Appendix. Oxygen potential and oxygen capacity of CO/CO₂, H₂/H₂O and CO₂/H₂ gas buffers

Conventions

All gases are ideal. The standard pressure is p⁰ = 100 kPa, and p(X) is the partial pressure of species X. The oxygen potential is μ(O₂) − μ⁰(O₂) = RT ln[p(O₂)/p⁰], per mole of O₂. The gas holds CO, CO₂, H₂, H₂O and free O₂; solid carbon and hydrocarbons are excluded as a premise. Free O₂ is left out of the atom balances, and Problem 8 evaluates the resulting shift for the gas treated there.

Two ratios describe the gas:

u = p(CO₂)/p(CO),  w = p(H₂O)/p(H₂).

The amounts of the couples are n_C = n(CO) + n(CO₂) and n_H = n(H₂) + n(H₂O). Fractions are taken within a couple: x(CO₂) = n(CO₂)/n_C and x(H₂O) = n(H₂O)/n_H, with x(CO) and x(H₂) defined likewise. Oxygen taken up by the gas, n_O, is counted in moles of O atoms.

Problem 1. The oxygen pressure set by one couple

A gas contains CO and CO₂ in equilibrium with O₂ at temperature T. Express p(O₂) through u. Do the same for H₂ and H₂O. Evaluate the pressures at u = 1 and at w = 1 for a model gas at 1473 K.

Solution. The two oxidation reactions are

(1) CO + ½O₂ = CO₂,
(2) H₂ + ½O₂ = H₂O.

At equilibrium the chemical potentials in reaction (1) satisfy μ(CO₂) = μ(CO) + ½μ(O₂). Inserting μ(X) = μ⁰(X) + RT ln[p(X)/p⁰] for each gas gives

ΔG₁⁰ + RT ln{u [p⁰/p(O₂)]^½} = 0.

With K₁ = exp(−ΔG₁⁰/RT) this becomes u = K₁ [p(O₂)/p⁰]^½. Reaction (2) has the same form, with w and K₂. Squaring yields

p(O₂)/p⁰ = u²/K₁² and p(O₂)/p⁰ = w²/K₂².

The oxygen potential is therefore 2RT ln(u/K₁) or 2RT ln(w/K₂). A common factor in p(CO) and p(CO₂) cancels, so diluting the couple at fixed u leaves the oxygen potential unchanged.

For the model gas, the standard reaction Gibbs energies at 1473 K are assumed to be ΔG₁⁰ = −155 kJ/mol and ΔG₂⁰ = −165 kJ/mol, per mole of CO or H₂ oxidised. They give K₁ = 3.14 × 10⁵ and K₂ = 7.10 × 10⁵. The oxygen pressure is p(O₂)/p⁰ = 1.02 × 10⁻¹¹ at u = 1, and 1.99 × 10⁻¹² at w = 1.

Problem 2. Two couples in one gas

All four gases are present together and in equilibrium. Show that u and w are tied to each other, and find the factor between them.

Solution. A gas in equilibrium has a single oxygen pressure, so the two expressions of Problem 1 must agree: u/K₁ = w/K₂. Hence

w = K_r u, with K_r = K₂/K₁.

This is the mass-action law of reaction (2) minus reaction (1),

(r) CO₂ + H₂ = CO + H₂O,

because p(CO) p(H₂O)/[p(CO₂) p(H₂)] = w/u = K_r. The model values of Problem 1 give K_r = 2.26. At any oxygen pressure the model gas then has a larger H₂O/H₂ ratio than CO₂/CO ratio.

Problem 3. Equilibrium of a CO₂/H₂ feed

A feed of r moles of CO₂ and 1 mole of H₂ is brought to equilibrium. Find the extent ξ of reaction (r), the ratio u and the oxygen pressure.

Solution. The amounts in moles after reaction are

CO₂: r − ξ,  H₂: 1 − ξ,  CO: ξ,  H₂O: ξ.

Reaction (r) conserves the number of gas molecules, so the total pressure cancels from the mass-action law:

ξ² = K_r (r − ξ)(1 − ξ).

Between ξ = 0 and the smaller of 1 and r, the left side rises from zero while the right side falls to zero. There is thus one root in the physical range. Collecting powers gives (1 − K_r)ξ² + K_r(r + 1)ξ − K_r r = 0, whose discriminant is K_r²(r − 1)² + 4K_r r. The physical root can be written as

ξ = 2K_r r / {K_r(r + 1) + [K_r²(r − 1)² + 4K_r r]^½}.

To confirm the choice of root, note that the square root exceeds K_r|r − 1|. The denominator then exceeds 2K_r times the larger of 1 and r, which puts ξ below the smaller of 1 and r. This form also covers K_r = 1, where it gives ξ = r/(r + 1).

The ratios follow from the amounts:

u = (r − ξ)/ξ,  w = ξ/(1 − ξ),

and the oxygen pressure is p(O₂)/p⁰ = (r − ξ)²/(K₁ξ)². For the model gas at 1473 K:

r | ξ | u | p(O₂)/p⁰
1 | 0.601 | 0.665 | 4.49 × 10⁻¹²
3 | 0.851 | 2.53 | 6.48 × 10⁻¹¹
10 | 0.955 | 9.47 | 9.11 × 10⁻¹⁰
30 | 0.985 | 29.5 | 8.82 × 10⁻⁹

Problem 4. The feed for a wanted oxygen pressure

Invert Problem 3: find the feed ratio r that produces a wanted p(O₂). By what factor does a small relative error in r appear in p(O₂)?

Solution. The wanted pressure fixes u = K₁[p(O₂)/p⁰]^½, and Problem 2 gives w = K_r u. From w = ξ/(1 − ξ) follows ξ = w/(1 + w), and from u = (r − ξ)/ξ follows r = ξ(1 + u). Together,

r = K_r u(1 + u)/(1 + K_r u).

No quadratic has to be solved in this direction. Logarithmic differentiation gives

d ln r/d ln u = 1 + u/(1 + u) − K_r u/(1 + K_r u) = (1 + 2u + K_r u²)/[(1 + u)(1 + K_r u)].

This is positive, so a feed richer in CO₂ has a higher oxygen pressure. Since ln p(O₂) changes by 2 d ln u at fixed temperature, the error factor is

d ln p(O₂)/d ln r = 2(1 + u)(1 + K_r u)/(1 + 2u + K_r u²) = 2 + 2(K_r − 1)u/(1 + 2u + K_r u²).

It tends to 2 for small and for large u, and it lies above 2 when K_r > 1.

Problem 5. Oxygen capacity of one couple

A closed CO/CO₂ gas with fixed n_C takes up oxygen at constant temperature. Define its capacity as B = dn_O/d ln p(O₂). Find B, its maximum, and the range of p(O₂) over which B is at least half the maximum.

Solution. Each O atom taken up turns one CO into one CO₂, so dn_O = n_C dx(CO₂). By Problem 1,

x(CO₂) = u/(1 + u), with d ln u = ½ d ln p(O₂).

The derivative of u/(1 + u) with respect to ln u is u/(1 + u)², which equals x(CO) x(CO₂). Therefore

B = ½ n_C x(CO) x(CO₂).

The factor ½ comes from the two atoms in O₂. If the uptake is counted in moles of O₂ instead of O atoms, the capacity is half as large.

Writing x(CO) x(CO₂) = ¼ − [x(CO₂) − ½]² shows that B is largest at x(CO₂) = ½. This is the ratio u = 1, where B = n_C/8. The corresponding oxygen pressure is p⁰/K₁².

Half the maximum requires u/(1 + u)² = 1/8, or u² − 6u + 1 = 0. The roots are u = 3 ± 2√2, and their product is 1. Since p(O₂) varies as u², the range between them spans 4 log₁₀(3 + 2√2) = 3.06 decades of oxygen pressure, whatever the value of K₁.

The H₂/H₂O couple obeys the same law, with B = ½ n_H x(H₂) x(H₂O) and its maximum at w = 1.

Problem 6. Oxygen capacity of the mixed gas

Find the capacity of the equilibrated CO₂/H₂ feed of Problem 3, and the oxygen it takes up over a finite change of p(O₂).

Solution. Reaction (r) moves O atoms from one couple to the other and creates none, so the uptake of the gas is the sum of the changes in the two couples:

dn_O = n_C dx(CO₂) + n_H dx(H₂O).

At fixed temperature, each fraction depends on p(O₂) alone. Problem 5 then applies to each term, and the redistribution by reaction (r) is already included:

B = ½[n_C x(CO) x(CO₂) + n_H x(H₂) x(H₂O)].

For the feed r:1, the couples hold n_C = r n_H. The fractions are x(CO) = ξ/r and x(H₂O) = ξ, which gives

B = ½ n_H [ξ(r − ξ)/r + ξ(1 − ξ)].

Integrating dn_O between two oxygen pressures gives the finite uptake

n_O = n_C Δx(CO₂) + n_H Δx(H₂O).

The carbon term of B peaks at u = 1 and the hydrogen term at w = 1. By Problem 2 these conditions coincide when K_r = 1; otherwise the peaks are separated by 2|ln K_r| in ln p(O₂). When both u and w exceed 1, both terms of B fall as the oxygen pressure rises.

The hydrogen term peaks at a lower oxygen pressure than the carbon term. The figure shows both terms and their sum, divided by n_H, against p(O₂)/p⁰ for the model gas at 1473 K with n_C = n_H held fixed. The sum has a single maximum, which lies between the marked pressures for w = 1 and u = 1.

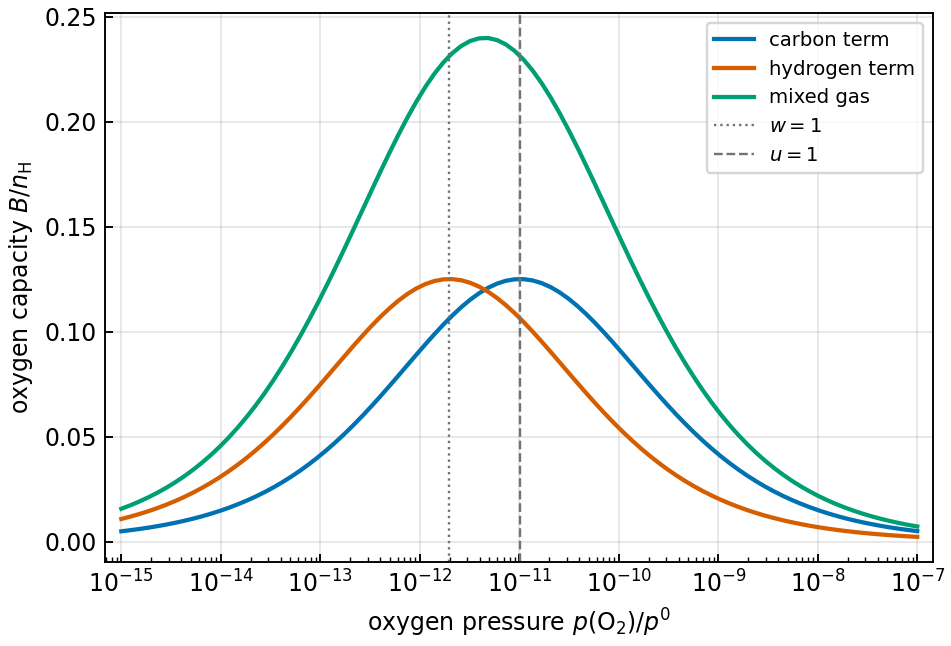

Problem 7. The feed at the Ni/NiO potential

Nickel and nickel oxide are present as pure solids at unit activity. At which feed ratio does the model gas at 1473 K coexist with both?

Solution. The reaction is

(3) Ni + ½O₂ = NiO.

With both solids at unit activity, equilibrium requires K₃[p(O₂)/p⁰]^½ = 1, where K₃ = exp(−ΔG₃⁰/RT). Marking coexistence values with an asterisk,

p*(O₂)/p⁰ = 1/K₃²,  u* = K₁/K₃,  w* = K₂/K₃.

For a model Ni/NiO couple, the standard reaction Gibbs energy at 1473 K is assumed to be ΔG₃⁰ = −110 kJ/mol, per mole of NiO formed. Then p*(O₂)/p⁰ = 1.58 × 10⁻⁸, u* = 39.4 and w* = 89.2. The oxygen potential at coexistence is 2ΔG₃⁰ = −220 kJ/mol.

Problem 4 converts u* into the feed ratio

r* = K_r u*(1 + u*)/(1 + K_r u*) = 40.0.

By the monotonic relation of Problem 4, a feed with r < r* favours Ni in this model, and a feed with r > r* favours NiO. The error factor of Problem 4 at u* is 2.03, so a relative error of 1 percent in r changes p(O₂) by about 2.0 percent.

Problem 8. A nickel oxide film in the furnace gas

A memory-oxide film of NiO, 50 nm thick, covers an inert wafer of diameter 300 mm. It stands in a closed furnace volume of 0.02 m³ filled with CO₂/H₂ gas of feed ratio r = 30, at 1473 K and a total pressure equal to p⁰. The model energies of Problems 1 and 7 apply, and surface and strain energies of the film are left out. Is reduction of the film to Ni favoured, and can the gas take up all of its oxygen?

Solution.

Direction of the reaction. Problem 3 gives ξ = 0.985, u = 29.5 and p(O₂)/p⁰ = 8.82 × 10⁻⁹, which lies below the coexistence value 1.58 × 10⁻⁸. For NiO → Ni + ½O₂, the reaction Gibbs energy is

ΔG = ½RT ln[p(O₂)/p*(O₂)] = RT ln(u/u*) = −3.57 kJ/mol.

It is negative, so reduction is favoured in the initial gas.

Oxygen in the film. The cubic rock-salt cell of NiO contains four O atoms. Its compiled lattice constant is a = 4.171 Å (Peitao Liu 2019, temperature not stated), and the film dimensions are taken to refer to the state with this lattice constant. With thickness t and diameter D, the film holds

n_film = 4t(πD²/4)/(a³N_A) = 3.24 × 10⁻⁴ mol of O atoms.

Capacity of the gas. The ideal-gas law gives n_C + n_H = p⁰V/(RT) = 0.163 mol, of which n_H = 0.00527 mol. Problem 6 then gives

B = 0.00255 mol of O atoms per unit of ln p(O₂).

The carbon couple contributes the fraction 0.985 of this capacity. Its own capacity is 0.127 times the maximum n_C/8 that it would have at u = 1.

Shift of the oxygen pressure. To first order, taking up the whole film raises ln p(O₂) by n_film/B = 0.127. Solving the balance n_film = n_C Δx(CO₂) + n_H Δx(H₂O) for the final pressure gives a rise of 0.131. The distance to coexistence is ln[p*(O₂)/p(O₂)] = 0.583, so the gas remains on the reducing side after the film has given up all its oxygen.

Limit of the gas. The uptake from the initial state to coexistence is

n_max = n_C[x*(CO₂) − x(CO₂)] + n_H[x*(H₂O) − x(H₂O)] = 0.00130 mol of O atoms.

This is 4.02 times the oxygen content of one film. The linear estimate B ln[p*(O₂)/p(O₂)] would give the larger value 0.00149 mol, because u and w both exceed 1 and the capacity falls on the way to coexistence. At fixed feed, temperature and pressure, n_max is proportional to the gas volume. The smallest volume that can take up the oxygen of one film is therefore V n_film/n_max = 4980 cm³.

Free O₂. The initial gas contains n(O₂) = (n_C + n_H) p(O₂)/p⁰, since the total pressure is p⁰. These molecules hold 2n(O₂) moles of O atoms, which the balance of Problem 3 assigned to CO₂ and H₂O. Correcting for them lowers ln p(O₂) by 2n(O₂)/B = 1.13 × 10⁻⁶ to first order. This is smaller than the shift caused by the film.

In the model furnace, reduction of the film is thus favoured to completion, and the final oxygen pressure stays below the model Ni/NiO value.